\section*{Greedy choice of informative wafer sites}

\subsection*{Premises and conventions}

\begin{itemize}
\item $V$ is a finite set of candidate sites. The field values $f_i$, $i\in V$, are jointly Gaussian with known means $\mu_i$ and known covariance matrix $K$. $K$ may be singular.
\item A sensor at site $i$ reads $y_i=f_i+\varepsilon_i$. The errors $\varepsilon_i$ are Gaussian with mean zero and variance $s^2>0$, independent of each other and of the field.
\item Each site carries at most one sensor, and $m$ sensors are to be placed, $1\le m\le |V|$.
\item $K_A$ is the block of $K$ on the sites $A\subseteq V$. Logarithms are natural, so information is in nats. The determinant of an empty matrix is 1.
\end{itemize}

The information gain of a site set $A$ is
\begin{equation}
F(A)=\tfrac12\ln\det\!\left(I+K_A/s^2\right),\qquad F(\emptyset)=0. \label{eq:F}
\end{equation}

\textbf{Claim.} Start from the empty set and add, $m$ times, the site that raises $F$ most. The resulting set $S_m$ satisfies
\begin{equation}
F(S_m)\;\ge\;\left[1-\left(1-\tfrac1m\right)^m\right]\max_{|A|=m}F(A). \label{eq:claim}
\end{equation}
If some $K_{xx}>0$, then $F(S_m)$ exceeds $1-1/e$ times the maximum.

\subsection*{Step 1: $F$ is the mutual information}

The mutual information between field and readings is the mean of $\ln[p(y_A|f)/p(y_A)]$, which is the entropy of $y_A$ minus its entropy at given $f$. A Gaussian vector of dimension $k$ with nonsingular covariance $C$ has entropy $\frac12\ln[(2\pi e)^k\det C]$, with all readings expressed in one fixed unit. The covariance of $y_A$ is $K_A+s^2I$; at given $f$ it is $s^2I$. Hence
\begin{equation}
I(f;y_A)=\tfrac12\ln\frac{\det(K_A+s^2I)}{\det(s^2I)}=F(A).
\end{equation}

\subsection*{Step 2: gain from one more site}

Take $x\notin A$. Let $k$ be the column of covariances $K_{ix}$, $i\in A$, and let $C=K_A+s^2I$. $C$ is positive definite because $K_A$ is positive semidefinite and $s^2>0$. The Schur complement formula gives
\begin{equation}
\det\begin{pmatrix} C & k\\ k^{T} & K_{xx}+s^2\end{pmatrix}
=\det C\,\left(s^2+v_A(x)\right),\qquad
v_A(x)=K_{xx}-k^{T}C^{-1}k .
\end{equation}
Divide by $s^2\det C$ and take half the logarithm:
\begin{equation}
\Delta(x|A)\equiv F(A\cup\{x\})-F(A)=\tfrac12\ln\!\left(1+\frac{v_A(x)}{s^2}\right). \label{eq:delta}
\end{equation}
The right side increases with $v_A(x)$, so the greedy rule picks the site with the largest $v_A(x)$. This quantity contains no readings, so the whole set can be chosen before any data are taken.

\subsection*{Step 3: $F$ is monotone and submodular}

Predict $f_x$ linearly from the readings on $A$, with weights $w$. The mean square error is
\begin{align}
E\!\left[\left(f_x-\mu_x-w^{T}(y_A-\mu_A)\right)^2\right]
&=K_{xx}-2w^{T}k+w^{T}Cw \nonumber\\
&=v_A(x)+(w-C^{-1}k)^{T}C\,(w-C^{-1}k). \label{eq:mse}
\end{align}
The last term is nonnegative and vanishes at $w=C^{-1}k$. So $v_A(x)$ is the smallest mean square error of a linear prediction from $y_A$. Two consequences follow.

\emph{Monotone.} A mean square error is nonnegative, so $v_A(x)\ge0$ and $\Delta(x|A)\ge0$.

\emph{Submodular.} Let $A\subseteq B$ and $x\notin B$. Every predictor built on $A$ is also a predictor on $B$, with zero weight on $B\setminus A$. The minimum over the larger class is no larger, so $v_B(x)\le v_A(x)$, and by \eqref{eq:delta}
\begin{equation}
\Delta(x|B)\le\Delta(x|A). \label{eq:sub}
\end{equation}

\subsection*{Step 4: one greedy step closes a fixed share of the gap}

Let $S_t$ be the greedy set after $t$ steps and $\delta_t=F(S_{t+1})-F(S_t)$. Let $O$ be a best set of $m$ sites. List the sites of $O\setminus S_t$ as $o_1,\dots,o_q$, so $q\le m$. For $t<m$,
\begin{align}
F(O)&\le F(O\cup S_t) \nonumber\\
&=F(S_t)+\sum_{j=1}^{q}\Delta\!\left(o_j\,|\,S_t\cup\{o_1,\dots,o_{j-1}\}\right) \nonumber\\
&\le F(S_t)+\sum_{j=1}^{q}\Delta(o_j|S_t) \nonumber\\
&\le F(S_t)+m\,\delta_t . \label{eq:step}
\end{align}
Line by line: monotonicity; a telescoping sum; submodularity \eqref{eq:sub}; and the greedy rule, by which no available site gains more than $\delta_t$, together with $q\le m$ and $\delta_t\ge0$.

Write the gap as $g_t=F(O)-F(S_t)$. Then $\delta_t=g_t-g_{t+1}$, and \eqref{eq:step} reads $g_t\le m(g_t-g_{t+1})$, that is
\begin{equation}
g_{t+1}\le\left(1-\tfrac1m\right)g_t .
\end{equation}
The factor is nonnegative, so the inequality can be iterated from $g_0=F(O)$:
\begin{equation}
F(O)-F(S_m)=g_m\le\left(1-\tfrac1m\right)^mF(O).
\end{equation}
Rearranged, this is \eqref{eq:claim}.

\subsection*{Step 5: the bound exceeds $1-1/e$}

For $0<u<1$,
\begin{equation}
\ln(1-u)=-\int_0^u\frac{dz}{1-z}<-u .
\end{equation}
With $u=1/m$ and $m\ge2$ this gives $(1-1/m)^m<e^{-1}$. For $m=1$ the left side is 0, and the inequality holds too. If some $K_{xx}>0$, then $F(\{x\})>0$, and monotonicity gives $F(O)>0$. Multiplying by $F(O)$ preserves the strict inequality, which completes the proof.

\subsection*{Illustration: 8 irradiance sensors on a lamp-heated wafer}

\textbf{Model.} A wafer has four zones, each lit by its own two lamps and by no others. The lamps are mutually incoherent, so their irradiances add. The field $f$ is the deviation of the irradiance from its nominal value. In each zone, site $a$ is lit by the first lamp alone, site $b$ by the second lamp alone, and site $c$ lies where the two beams overlap. Let $u_1$ and $u_2$ be the irradiance deviations that the two lamps cause at $a$ and $b$. The eight deviations of the four zones are independent Gaussian variables with mean zero and assumed standard deviation $\sigma=0.2$~W/cm$^2$. The assumed sensor noise is $s=0.1$~W/cm$^2$. Each lamp gives at $c$ the assumed fraction $\beta=0.75$ of the irradiance it gives at its own site $a$ or $b$. The three candidate sites of a zone then have
\begin{equation}
f_a=u_1,\qquad f_b=u_2,\qquad f_c=\beta(u_1+u_2).
\end{equation}
There are 12 candidates for $m=8$ sensors.

\textbf{Determinants.} Let $r=\sigma^2/s^2=4$. In the order $a,b,c$ the zone block is
\begin{equation}
\frac{K_{\rm zone}}{s^2}=r\begin{pmatrix}1&0&\beta\\0&1&\beta\\ \beta&\beta&2\beta^2\end{pmatrix}.
\end{equation}
Let $D$ denote $\det(I+K_A/s^2)$ for sites $A$ within one zone. Then
\begin{align}
D_a=D_b&=1+r=5,\nonumber\\
D_c&=1+2\beta^2r=5.50,\nonumber\\
D_{ab}&=(1+r)^2=25,\nonumber\\
D_{ac}=D_{bc}&=1+(1+2\beta^2)r+\beta^2r^2=18.5,\nonumber\\
D_{abc}&=(1+r)(1+r+2\beta^2r)=47.5.
\end{align}
Zones are independent, so the full determinant is the product of the zone determinants. Adding a site multiplies it by a ratio of two $D$ values, and the greedy rule takes the largest ratio.

\textbf{Greedy set.} An empty zone offers the factor $D_c=5.50$ at $c$ and $D_a=5$ at $a$ or $b$. A zone holding $c$ offers $D_{ac}/D_c=3.36$. During steps 1 to 4 some zone is empty, so each step takes a site $c$. A zone holding $c$ and one more site offers $D_{abc}/D_{ac}=2.57$. During steps 5 to 8 some zone holds $c$ alone, so each step adds $a$ or $b$ to such a zone. Ties are between equivalent sites and leave the gain unchanged. The result is
\begin{equation}
F(S_8)=4\cdot\tfrac12\ln D_{ac}=5.84\ \text{nats}.
\end{equation}

\textbf{Best set.} Within a zone the largest determinants for 0, 1, 2 and 3 sites are $1$, $D_c$, $D_{ab}$ and $D_{abc}$. Up to the order of zones, eight sites can be split in four ways, with these best gains:
\begin{center}
\begin{tabular}{lc}
sites per zone & gain (nats)\\ \hline
2, 2, 2, 2 & 6.44\\
3, 2, 2, 1 & 6.00\\
3, 3, 1, 1 & 5.57\\
3, 3, 2, 0 & 5.47
\end{tabular}
\end{center}
The first row is the largest, so the best set takes $a$ and $b$ in every zone and $F(O)=2\ln D_{ab}=6.44$ nats.

\textbf{Comparison.}
\begin{equation}
\frac{F(S_8)}{F(O)}=0.906,\qquad
1-\left(\tfrac78\right)^8=0.656,\qquad
1-\tfrac1e=0.632 .
\end{equation}
The greedy set misses the optimum because its first four choices, the sites $c$, are the best single sites but do not belong to the best set of eight. Its share of the best gain lies above the guaranteed share, as the theorem requires. From the greedy gain alone, \eqref{eq:claim} gives the upper limit
\begin{equation}
F(O)\le\frac{F(S_8)}{1-(7/8)^8}=8.89\ \text{nats}
\end{equation}
on what any 8 of these 12 positions can deliver in the model.

The greedy share of the best gain is lowest near the assumed noise $s=0.1$ W/cm$^2$ and rises towards both smaller and larger noise. The plot shows $F(S_8)/F(O)$ against $s$ at fixed $\sigma=0.2$ W/cm$^2$ and $\beta=0.75$. Over the whole range shown, the share stays well above the guaranteed 0.656.

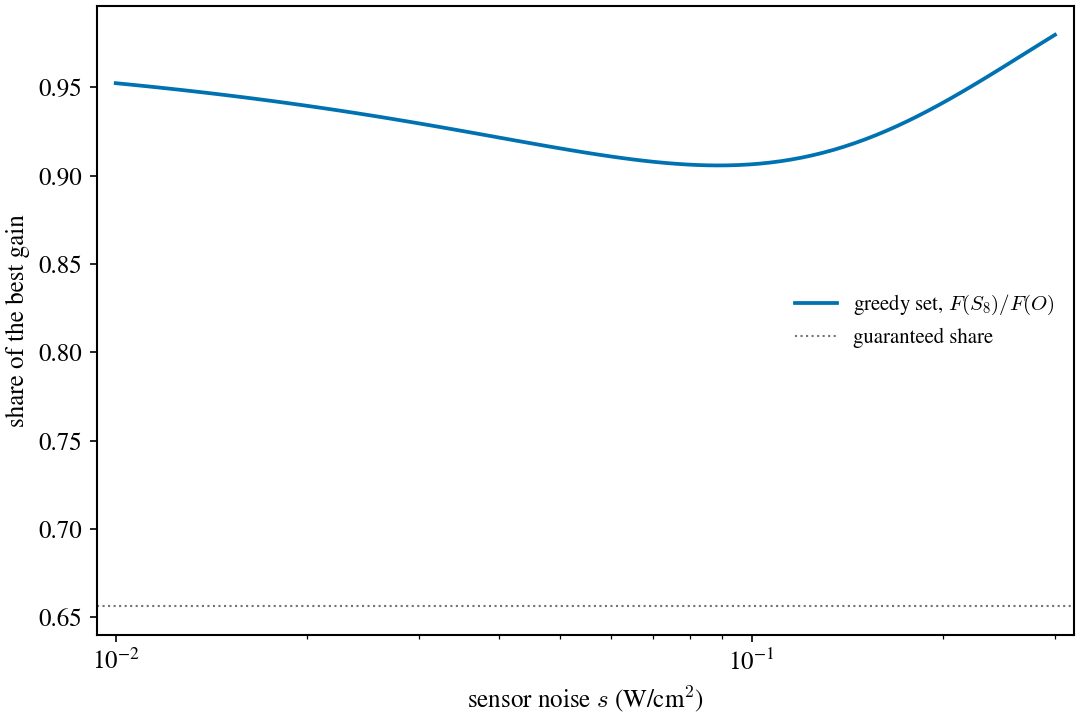

